\section*{How much rests on a uniform exponent?}

Take a lattice of spacing $a$ in $d$ dimensions. Each bond independently has the conductance
\begin{equation}
g=g_0e^{-\lambda x},\qquad 0\le x\le 1,\qquad \lambda\gg 1 .
\end{equation}
If $x$ is uniform on $[0,1]$, critical path analysis gives the conductivity
\begin{equation}
\sigma\sim g_0\,a^{2-d}\lambda^{-(d-2)\nu}e^{-\lambda p_c},
\end{equation}
where $p_c$ is the bond percolation threshold, $\nu$ is the correlation-length exponent and $\sim$ leaves out numerical factors. This guide examines one premise, the uniformity of $x$.

\subsection*{Where the premise enters}

Let $\rho(x)$ be the probability density of $x$ and $F(x)$ its integral from $0$ to $x$. Insert the bonds in order of falling conductance, that is, of rising $x$. When all bonds up to $x$ are in place, a fraction $F(x)$ of the lattice is occupied. A connected path across a large sample first appears at $x_c$, where
\begin{equation}
F(x_c)=p_c .
\end{equation}

\textbf{Predict:} what does uniformity do to this equation?

It makes $F(x)=x$, so $x_c=p_c$. This is the first entry of the premise, and it fixes the exponent.

The second entry is the length scale. Bonds within about $1/\lambda$ of $x_c$ have conductances of order $g_c=g_0e^{-\lambda x_c}$. Adding those just above $x_c$ raises the occupied fraction above threshold by about $\rho(x_c)/\lambda$. With the scaling law $\xi\sim a|p-p_c|^{-\nu}$,
\begin{equation}
\xi\sim a\left[\frac{\lambda}{\rho(x_c)}\right]^{\nu}.
\end{equation}
Assign each block of side $\xi$ a conductance of order $g_c$. Then $\sigma\sim g_c\,\xi^{2-d}$, and self-averaging requires a sample size $L\gg\xi$. Uniformity sets $\rho(x_c)=1$ and returns the formula above.

\subsection*{The square lattice with the premise in place}

In two dimensions $\sigma$ is a sheet conductance and the power of $\xi$ drops out. The duality theorem for the infinite square lattice with independent, identically distributed bonds states: if every $g$ is replaced by $g_*^2/g$, then $\sigma$ is replaced by $g_*^2/\sigma$.

\textbf{Predict:} which $g_*$ leaves the uniform distribution unchanged?

Choose $g_*=g_0e^{-\lambda/2}$. The replacement turns $x$ into $1-x$, which is again uniform. Hence $\sigma=g_*^2/\sigma$, and
\begin{equation}
\sigma_0=g_0e^{-\lambda/2}
\end{equation}
for every $\lambda$. This agrees with $p_c=1/2$.

\subsection*{Dropping the premise}

Tilt the density towards good bonds:
\begin{equation}
\rho(x)=1+\varepsilon(1-2x),\qquad F(x)=x+\varepsilon x(1-x),\qquad 0<\varepsilon<1 .
\end{equation}

\textbf{Predict:} does $x_c$ move up or down, and by how much to first order in $\varepsilon$?

Good bonds are now more frequent, so the threshold is reached earlier. Setting $F(x_c)=1/2$ gives a quadratic equation, whose root in $[0,1]$ is
\begin{equation}
x_c=\frac12-\frac{\sqrt{1+\varepsilon^2}-1}{2\varepsilon}
=\frac12-\frac{\varepsilon}{4}+\frac{\varepsilon^3}{16}+\dots
\end{equation}
The first correction to the logarithm of the conductivity is therefore
\begin{equation}
\ln\frac{\sigma}{\sigma_0}\simeq\frac{\lambda\varepsilon}{4}.
\end{equation}

What happens to the length scale? Inserting $x_c$ into the density gives
\begin{equation}
\rho(x_c)=\sqrt{1+\varepsilon^2}.
\end{equation}
This has no term linear in $\varepsilon$. To first order the tilt changes the exponent and leaves the scaling estimate $\xi\sim a\lambda^\nu$ as it was.

\subsection*{Can the path argument be trusted here?}

The tilted distribution is not symmetric, so duality no longer gives $\sigma$ directly. It still gives a bound.

\textbf{Predict:} how could a symmetric distribution help with an asymmetric one?

Compare bond by bond. The variable $u=F(x)$ is uniform on $[0,1]$. Since $F$ is concave, it lies below its tangent at $x_c$:
\begin{equation}
\frac12+\rho(x_c)(x-x_c)-F(x)=\varepsilon(x-x_c)^2\ge 0 .
\end{equation}
Solving for $x$ gives $x\ge x_c+(u-1/2)/\rho(x_c)$, and so
\begin{equation}
g\le g_0e^{-\lambda x_c}\exp\left[-\frac{\lambda(u-1/2)}{\rho(x_c)}\right].
\end{equation}
The logarithm of the right-hand side is distributed symmetrically about $\ln g_0-\lambda x_c$. By duality, a lattice of such bonds has conductivity $g_0e^{-\lambda x_c}$. Rayleigh's monotonicity law says that raising bond conductances cannot lower $\sigma$, hence
\begin{equation}
\sigma\le g_0e^{-\lambda x_c}.
\end{equation}

For a lower bound, pick a small $\delta>0$. Delete all bonds with $x>x_c+\delta$ and reduce the others to $g_0e^{-\lambda(x_c+\delta)}$. The remaining fraction $p=F(x_c+\delta)$ exceeds $1/2$. Let $S(p)$ be the conductivity of a lattice whose bonds have unit conductance with probability $p$ and are otherwise absent. It is positive above threshold and does not depend on $\lambda$. Thus
\begin{equation}
\sigma\ge g_0e^{-\lambda(x_c+\delta)}S(p).
\end{equation}
Take the logarithm, divide by $\lambda$, let $\lambda\to\infty$, and then let $\delta\to0$. The two bounds meet:
\begin{equation}
\lim_{\lambda\to\infty}\left[-\frac1\lambda\ln\frac{\sigma}{g_0}\right]=x_c .
\end{equation}
The shifted exponent is thus established for the tilted lattice.

There is also a floor at finite $\lambda$. Because $F(x)\ge x$, each bond obeys $g\ge g_0e^{-\lambda u}$, so $\sigma\ge\sigma_0$. Altogether,
\begin{equation}
1\le\frac{\sigma}{\sigma_0}\le e^{\lambda(1/2-x_c)} .
\end{equation}

\subsection*{How large is it?}

Consider a model two-dimensional semiconductor channel: conducting patches on a square lattice, joined by thermally activated contacts. The barriers are $E=xE_m$, so $\lambda=E_m/(k_BT)$. Let $T=300$ K, with an assumed largest barrier $E_m=0.5$ eV and an assumed tilt $\varepsilon=0.2$. The density then falls from $1.20$ at $x=0$ to $0.800$ at $x=1$.

These values give $\lambda=19.3$ and, without tilt, $\sigma_0/g_0=6.31 \times 10^{-5}$.

\textbf{Predict:} the first-order shift lowers the exponent by the fraction $\varepsilon/2$, here $10.0$ per cent. Is the change in conductivity equally modest?

It is not, because the shift is multiplied by $\lambda$ before it is exponentiated:

\begin{center}
\begin{tabular}{lc}
Quantity & Value\\
\hline
Critical barrier, uniform & $250$ meV\\
First-order lowering, $\varepsilon E_m/4$ & $25.0$ meV\\
Thermal energy, $k_BT$ & $25.9$ meV\\
$\sigma/\sigma_0$, first order & $2.63$\\
$\sigma/\sigma_0$, full $x_c$ & $2.61$
\end{tabular}
\end{center}

The critical path estimate more than doubles the conductivity, although the barrier is lowered by less than $k_BT$. The last entry is also the upper bound at this $\lambda$; the bounds derived above place the model's ratio between 1 and that value.

The first-order factor $e^{\lambda\varepsilon/4}$ is set against the full critical path estimate $e^{\lambda(1/2-x_c)}$ as the tilt varies, with $T=300$ K and $E_m=0.5$ eV held fixed. The two nearly coincide at small tilt, but the first-order factor increasingly overshoots: as $\varepsilon$ approaches 1 it tends to 130, while the full estimate tends to 55.

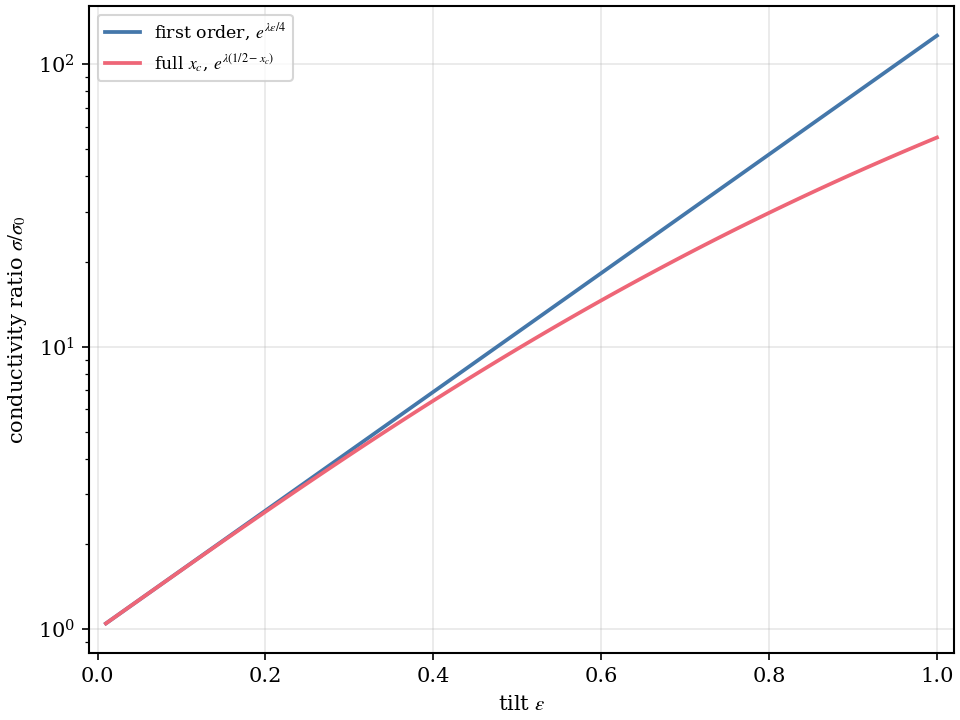

\textbf{Last question:} how small must the tilt be if the first-order factor is to stay below $1.1$?

Set $e^{\lambda\varepsilon/4}$ equal to that factor and solve:
\begin{equation}
\varepsilon=\frac{4\ln(1.1)}{\lambda}=0.0197.
\end{equation}
The permitted tilt shrinks as $1/\lambda$. The wider the conductance distribution, the more nearly uniform $x$ must be for $g_0e^{-\lambda/2}$ to keep a given accuracy in this estimate.